# Choosing a temperature for a smooth row

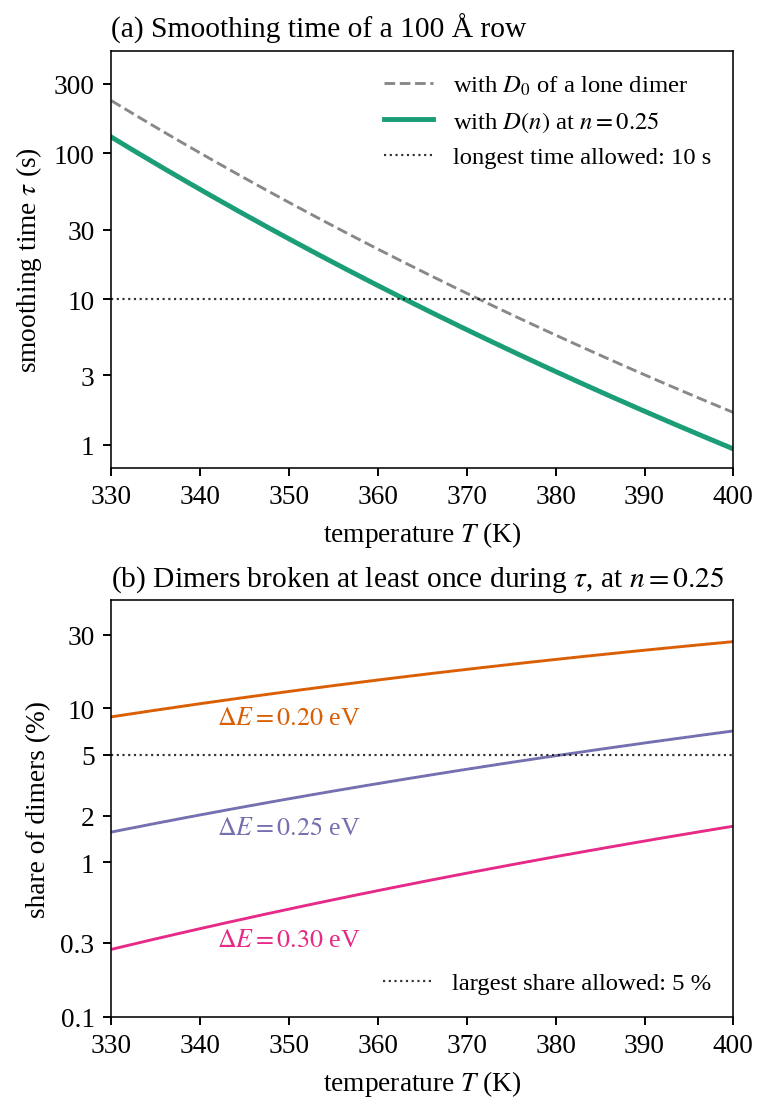

Pairs of atoms (dimers) slide as rigid units along a surface row. The row should even out within 10 s, with no more than 5 % of its dimers breaking on the way, even if the partners later rejoin. The smoothing time $\tau$ is the time in which the slowest small unevenness falls by a factor $e$. There are $n=0.25$ dimers per site, so half the row is covered.

The curves come from a hopping model with round parameters, not from a particular metal: hop barrier 0.80 eV, site spacing $a=2.7$ Å. $\Delta E$ is the extra barrier for breaking a dimer rather than moving it.

## Setting the oven

**1. What is the coolest setting that meets the time limit?**

In panel (a), find where the solid teal curve crosses the dotted line and read the temperature below it. This is your lower limit, $T_\text{min}$.

The dashed curve crosses about 8 K later. Designing with the diffusion coefficient of a lone dimer would therefore cost 8 K of needless heating. Crowding helps because a dimer is two sites long. Each hop swaps a dimer with an empty site, so unevenness spreads along the queue of dimers and empty sites just as it would for single atoms with the same hop rate. But this queue has only three members for every four sites, which shortens the time by a factor $(3/4)^2\approx0.56$.

This gain assumes that touching dimers do not attract. An attraction of only 0.02 eV would roughly double $\tau$ at 350 K and cancel it.

**2. Which values of $\Delta E$ leave a usable setting, and where would you put it?**

Carry $T_\text{min}$ down to panel (b) and look to its right. The orange curve offers nothing below the dotted line. The magenta curve is allowed all the way to 400 K. The violet curve is allowed only until it crosses the line, which leaves a window about 18 K wide.

With the violet material, aim for the middle, near 372 K. There the smoothing time is about 5 s and the broken share about 4 %, so both limits have some margin.

## Changing the task

**3. Could patience rescue the orange material? Suppose the 10 s limit is dropped.**

Yes, but at a high price. Cooling to 330 K stretches the smoothing time to about 130 s, yet the orange curve is still near 9 %.

To see why it falls so slowly, count the hops a free dimer attempts during $\tau$. With hop rate $\Gamma$ in each direction and row length $L$,

$$2\Gamma\tau=\frac{2L^2(1-n)^2}{\pi^2a^2}\approx156.$$

The hop rate has cancelled: a cold row makes the same number of attempts, only more slowly. Cooling helps only through the factor $e^{-\Delta E/k_BT}$, the chance of breaking relative to hopping.

One exit in three is blocked, leaving about 104 chances to break. A 5 % share corresponds to 0.0513 expected breaks per dimer, so

$$\frac{\Delta E}{k_BT}=\ln\frac{104}{0.0513}\approx7.61.$$

For $\Delta E=0.20$ eV this gives $T\approx305$ K, beyond the left edge of the figure. The model's smoothing time there is roughly 1300 s, more than twenty minutes.

**4. The row must now be 150 Å long, at the same $n$, and both original limits apply. Which material and temperature do you choose?**

Both $\tau$ and the number of attempts grow as $L^2$, here by $1.5^2=2.25$. While the broken share is small, it grows by nearly the same factor. You can keep using the curves for 100 Å if you tighten the limits instead:

$$\frac{10\ \text{s}}{2.25}\approx4.4\ \text{s},\qquad \frac{5\,\%}{2.25}\approx2.2\,\%.$$

The teal curve comes down to 4.4 s near 375 K, so the row must be at least that hot. The violet curve passes 2.2 % some 30 K below this. Its window has closed, and no temperature satisfies both demands.

The magenta curve stays below 2.2 % up to the right edge. Choose $\Delta E=0.30$ eV and about 385 K: after scaling back to 150 Å, smoothing takes about 5 s and roughly 3 % of the dimers break. For a longer row, the remedy is a stronger dimer, because heating shortens the wait but raises the share that breaks.